# Transmission through one altered bond in an atomic chain

A metal wire one atom wide is modelled as an infinite row of identical atoms with spacing $d$. Each atom $n$ carries one orbital, the orbitals are orthonormal, and the site energy is set to zero. Electrons are independent and keep their phase. Neighbouring orbitals are coupled by the matrix element $-t$ with $t>0$, except between atoms 0 and 1, where it is $-at$ with $a>0$. A weakened bond has $a<1$, a strengthened bond has $a>1$.

The seven problems below lead from the uniform chain to the conductance of the wire with its altered bond. At each **Pause and predict**, write down an answer before reading on.

## Problem 1. Which waves travel to the right?

For the uniform chain ($a=1$), find the energy of the wave $\psi_n=e^{iqn}$, where $q$ is the wavevector times the spacing. Decide which $q$ between $-\pi$ and $\pi$ belong to motion towards larger $n$. Then relate the Fermi value $q_F$ to the number $\nu$ of electrons per atom at zero temperature.

### Solution

The stationary Schrödinger equation on site $n$ is

$$E\psi_n=-t\psi_{n-1}-t\psi_{n+1}.$$

Inserting the wave and dividing by $e^{iqn}$ gives

$$E=-t\left(e^{-iq}+e^{iq}\right)=-2t\cos q .$$

The band therefore runs from $-2t$ to $2t$.

**Pause and predict.** Does a positive $q$ mean motion to the right, or does the answer depend on the sign of the coupling?

The group velocity settles it. With wavevector $k=q/d$,

$$v=\frac1\hbar\frac{dE}{dk}=\frac{2td}{\hbar}\sin q .$$

For the coupling $-t$ chosen here, waves with $0<q<\pi$ travel to the right. A coupling $+t$ would reverse the sign of $E$, and with it the sign of $v$.

For the filling, the occupied states are those with $|q|<q_F$. They make up a fraction $2q_F/2\pi$ of the band, and each holds two spins. Hence

$$\nu=\frac{2q_F}{\pi},\qquad q_F=\frac{\pi\nu}{2}.$$

One electron per atom is half filling. It gives $q_F=\pi/2$ and a Fermi energy of zero, the centre of the band.

## Problem 2. What does a bond carry?

Let the coupling between sites $n$ and $n+1$ be $-t_n$, with $t_n$ real. Derive the probability current through this bond. Evaluate it for an incident wave of amplitude 1 with a reflected wave of amplitude $r$, and for a transmitted wave of amplitude $\tau$.

### Solution

The time-dependent equation is

$$i\hbar\,\dot\psi_n=-t_{n-1}\psi_{n-1}-t_n\psi_{n+1}.$$

Multiply by $\psi_n^*$ and use $\frac{d}{dt'}|\psi_n|^2=2\,\mathrm{Re}(\psi_n^*\dot\psi_n)$, where $t'$ is time:

$$\frac{d|\psi_n|^2}{dt'}=-\frac2\hbar\left[t_{n-1}\,\mathrm{Im}(\psi_n^*\psi_{n-1})+t_n\,\mathrm{Im}(\psi_n^*\psi_{n+1})\right].$$

Since $\mathrm{Im}(\psi_n^*\psi_{n-1})=-\mathrm{Im}(\psi_{n-1}^*\psi_n)$, the right side is $J_{n-1}-J_n$ with

$$J_n=\frac{2t_n}{\hbar}\,\mathrm{Im}(\psi_n^*\psi_{n+1}).$$

This is inflow minus outflow, so $J_n$ is the current from $n$ to $n+1$.

**Pause and predict.** On the left the incident and reflected waves interfere. Will the current there vary from bond to bond?

Take $\psi_n=e^{iqn}+re^{-iqn}$. Then

$$\psi_n^*\psi_{n+1}=e^{iq}+|r|^2e^{-iq}+\left[re^{-iq(2n+1)}+r^*e^{iq(2n+1)}\right].$$

The bracket is a number plus its complex conjugate, hence real. It drops out of the imaginary part, and the current is the same on every uniform bond to the left:

$$J_{\text{left}}=\frac{2t}{\hbar}\sin q\,\left(1-|r|^2\right).$$

For $\psi_n=\tau e^{iqn}$ on the right,

$$J_{\text{right}}=\frac{2t}{\hbar}\sin q\,|\tau|^2 .$$

The incident wave alone carries $(2t/\hbar)\sin q$. The transmission probability is thus $T=|\tau|^2$ and the reflection probability is $|r|^2$. In a stationary state $|\psi_n|^2$ is constant in time, so all $J_n$ are equal and $|r|^2+T=1$.

## Problem 3. How does the altered bond join the two sides?

A wave with $0<q<\pi$ arrives from the left:

$$\psi_n=e^{iqn}+re^{-iqn}\quad(n\le0),\qquad \psi_n=\tau e^{iqn}\quad(n\ge1).$$

Find the two equations that fix $r$ and $\tau$.

### Solution

Away from the altered bond, both forms already satisfy the equation of the uniform chain. Two sites remain:

$$E\psi_0=-t\psi_{-1}-at\psi_1,\qquad E\psi_1=-at\psi_0-t\psi_2 .$$

**Pause and predict.** Suppose the left-hand formula were continued one site too far, to $n=1$. What must its value there be, in terms of the true $\psi_1$?

The continued left-hand formula obeys the uniform equation at site 0:

$$E\psi_0=-t\psi_{-1}-t\left(e^{iq}+re^{-iq}\right).$$

Subtracting this from the true equation at site 0 leaves

$$e^{iq}+re^{-iq}=a\tau e^{iq}.\tag{1}$$

The continued value is $a$ times the true one. The same step at site 1, with the right-hand formula continued back to $n=0$, where it equals $\tau$, gives

$$\tau=a(1+r).\tag{2}$$

The energy has cancelled from both conditions. It enters through $q$.

For $a=1$ they become $e^{iq}+re^{-iq}=\tau e^{iq}$ and $\tau=1+r$. Eliminating $\tau$ gives $r(e^{-iq}-e^{iq})=0$. Since $\sin q\neq0$, it follows that $r=0$ and $\tau=1$, as a uniform chain requires.

## Problem 4. How much gets through?

Solve (1) and (2), and obtain $T$ as a function of $a$ and $q$. Confirm that no probability is lost.

### Solution

From (2), $r=\tau/a-1$. Put this into (1):

$$e^{iq}-e^{-iq}=\tau\left(ae^{iq}-\frac{e^{-iq}}{a}\right).$$

The left side is $2i\sin q$. Multiplying through by $a$,

$$\tau=\frac{2ia\sin q}{a^2e^{iq}-e^{-iq}} .$$

Returning to $r=\tau/a-1$, the numerator becomes $2i\sin q-a^2e^{iq}+e^{-iq}=(1-a^2)e^{iq}$, so

$$r=\frac{(1-a^2)\,e^{iq}}{a^2e^{iq}-e^{-iq}} .$$

**Pause and predict.** Both amplitudes share a denominator. Which part of its squared modulus will depend on $q$?

The cross terms do:

$$\left|a^2e^{iq}-e^{-iq}\right|^2=a^4+1-a^2\left(e^{2iq}+e^{-2iq}\right)=1+a^4-2a^2\cos2q .$$

The transmission is therefore

$$\boxed{T=\frac{4a^2\sin^2q}{1+a^4-2a^2\cos2q}}$$

To check the balance, use $\cos2q=1-2\sin^2q$. The denominator is then $(1-a^2)^2+4a^2\sin^2q$. The first term is the squared numerator of $r$, and the second is that of $\tau$. Their sum divided by the denominator is 1, which confirms $|r|^2+T=1$.

## Problem 5. Does a stronger bond transmit more?

Compare a bond strengthened by a factor $a$ with one weakened by the same factor, so that $a$ is replaced by $1/a$. Find the filling at which $T$ is largest for given $a\neq1$, and its value there.

### Solution

**Pause and predict.** A larger coupling makes hopping across the bond easier. Will $T$ rise above its value in the uniform chain?

It cannot, because $|r|^2+T=1$ limits $T$ to 1. To see what happens instead, set $a=e^s$. A strengthened bond has $s>0$, a weakened one $s<0$. Dividing numerator and denominator of $T$ by $4a^2$ and using

$$\frac{(1-a^2)^2}{4a^2}=\left(\frac{a-1/a}{2}\right)^2=\sinh^2s$$

gives

$$T=\frac{\sin^2q}{\sin^2q+\sinh^2s}.$$

This is even in $s$. Strengthening and weakening by the same factor reflect equally. What reflects the wave is the mismatch between the altered bond and its neighbours, and the mismatch vanishes at $s=0$.

For fixed $s\neq0$, write

$$T=\frac{1}{1+\sinh^2s/\sin^2q}.$$

This grows with $\sin^2q$, so the maximum lies at $q=\pi/2$, the Fermi point of the half-filled chain. There

$$T=\frac{1}{1+\sinh^2s}=\frac{1}{\cosh^2s}=\frac{4a^2}{(1+a^2)^2}.$$

The amplitudes at this point are

$$\tau=\frac{2a}{1+a^2},\qquad r=\frac{1-a^2}{1+a^2}.$$

The sign of $r$ tells the two cases apart: positive for a weakened bond, negative for a strengthened one. The probability $|r|^2$ does not.

The transmission probability $T$ is plotted against $s=\ln a$ for three fixed values of $q$, with weakened bonds on the left and strengthened ones on the right. Each curve is symmetric about the uniform chain at $s=0$, where it reaches 1. Away from that point $T$ is largest for $q=\pi/2$, and the peak narrows as $q$ decreases towards the band edge.

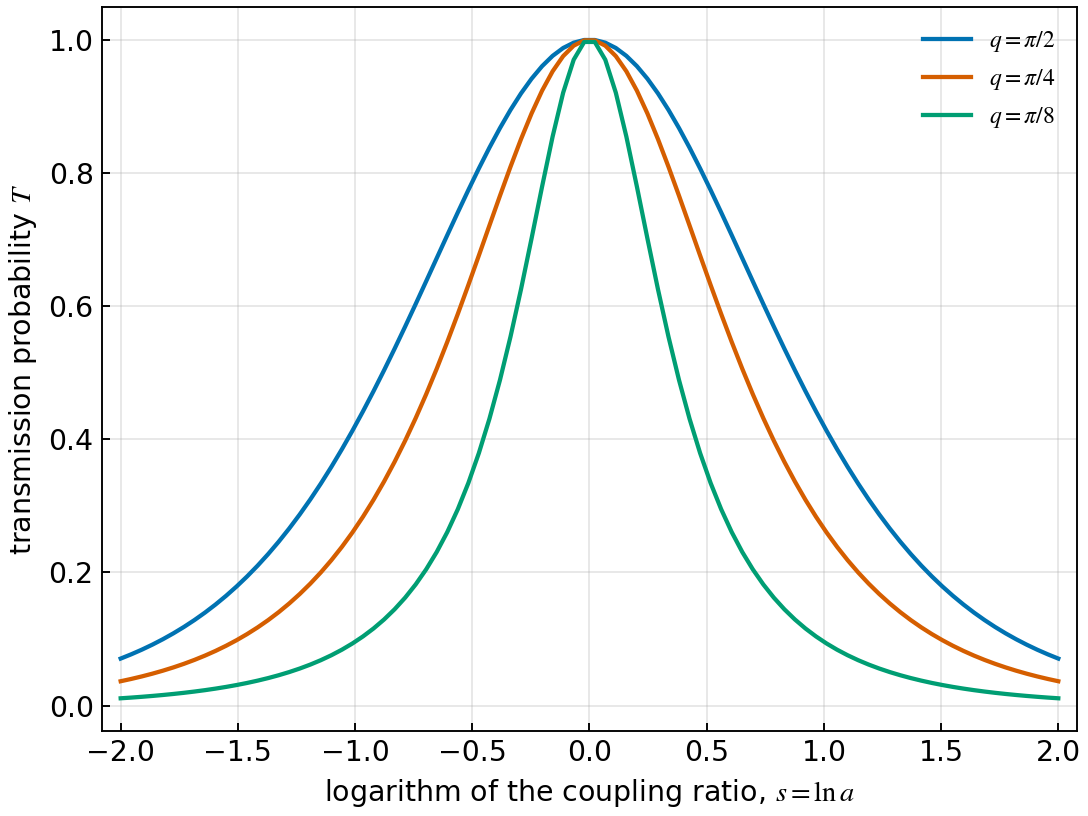

## Problem 6. What distinguishes a strengthened bond?

Equal transmission does not mean equal spectra. Find all states that decay away from the altered bond on both sides, and the condition on $a$ for their existence. Do they carry current?

### Solution

Try

$$\psi_n=A\lambda^{-n}\quad(n\le0),\qquad \psi_n=B\lambda^{n-1}\quad(n\ge1),$$

with $|\lambda|<1$. In the uniform regions this requires $E=-t(\lambda+1/\lambda)$. A real $E$ with $|\lambda|<1$ makes $\lambda$ real.

**Pause and predict.** The rule of Problem 3 said that a continued value equals $a$ times the true value. What two conditions does it give here?

Continuing the left-hand form to site 1 gives $A/\lambda=aB$. Continuing the right-hand form to site 0 gives $B/\lambda=aA$. If one amplitude vanished, so would the other. Multiplying the two conditions and dividing by $AB$ yields

$$\frac1{\lambda^2}=a^2,\qquad \lambda=\pm\frac1a .$$

The requirement $|\lambda|<1$ demands $a>1$. A weakened bond has no such state. A strengthened bond has two, at

$$E=\mp t\left(a+\frac1a\right),$$

with $B=\pm A$ in the same order. Because $a+1/a>2$ for $a\neq1$, one lies below the band and the other above it.

With $A$ chosen real, all $\psi_n$ are real. Then $\mathrm{Im}(\psi_n^*\psi_{n+1})=0$ on every bond, and these states carry no current.

The scattering amplitudes contain the same information. Their common denominator vanishes when $e^{2iq}=1/a^2$, which is $e^{iq}=\pm1/a$, the values of $\lambda$ just found.

## Problem 7. A metal line one atom wide with a strengthened bond

Apply the result to a model metal interconnect one atom wide, with one orbital and one electron per atom. One bond has $a=1.3$. The temperature is zero and the voltage is vanishingly small. The two contacts absorb arriving electrons without reflection. Find the transmission, the conductance and the resistance added by the altered bond. Then repeat the transmission for half an electron per atom, with $a$ unchanged.

### Solution

**Pause and predict.** Which $q$ matters, and will the conductance be above or below that of the uniform wire?

At zero temperature and vanishing voltage, the current is set by electrons at the Fermi energy. One electron per atom gives $q_F=\pi/2$, so the half-filling formula applies. With $a^2=1.69$,

$$T=\frac{4a^2}{(1+a^2)^2}=0.9342.$$

The reflection amplitude offers a separate route. It is $r=(1-a^2)/(1+a^2)=-0.2565$, so $|r|^2=0.0658$, and $1-|r|^2$ returns the same $T$.

The Landauer formula, with two spins and the elementary charge $e_0$, states

$$G=G_0T,\qquad G_0=\frac{2e_0^2}{h}.$$

The uniform wire has $T=1$ and conductance $G_0=77.48$ µS. The wire with the strengthened bond has

$$G=72.38\ \text{µS},$$

which is lower, although the altered coupling is larger. The resistance added to that of the uniform wire is

$$\Delta R=\frac1{G_0}\left(\frac1T-1\right)=\frac{\sinh^2s}{G_0\sin^2q_F},\qquad s=\ln a .$$

At half filling this is $909$ Ω. By the symmetry of Problem 5, a bond weakened to $1/a=0.769$ of the regular coupling would add the same amount.

**Pause and predict.** With half an electron per atom, by what factor does the added resistance change?

Now $\nu=1/2$, so $q_F=\pi/4$ and $\sin^2q_F=1/2$. The expression for $\Delta R$ doubles, to $1820$ Ω. Since $\cos2q_F=0$, the transmission is

$$T=\frac{2a^2}{1+a^4}=0.8765,$$

below the half-filled value, as the maximum at $q=\pi/2$ requires.

The strengthened bond also holds the two localized states of Problem 6, at $\mp2.069\,t$, outside the band edges at $\mp2t$. They carry no current, and the conductance at half filling follows from the ratio of couplings alone:

$$G=\frac{2e_0^2}{h}\,\frac{4a^2}{(1+a^2)^2}.$$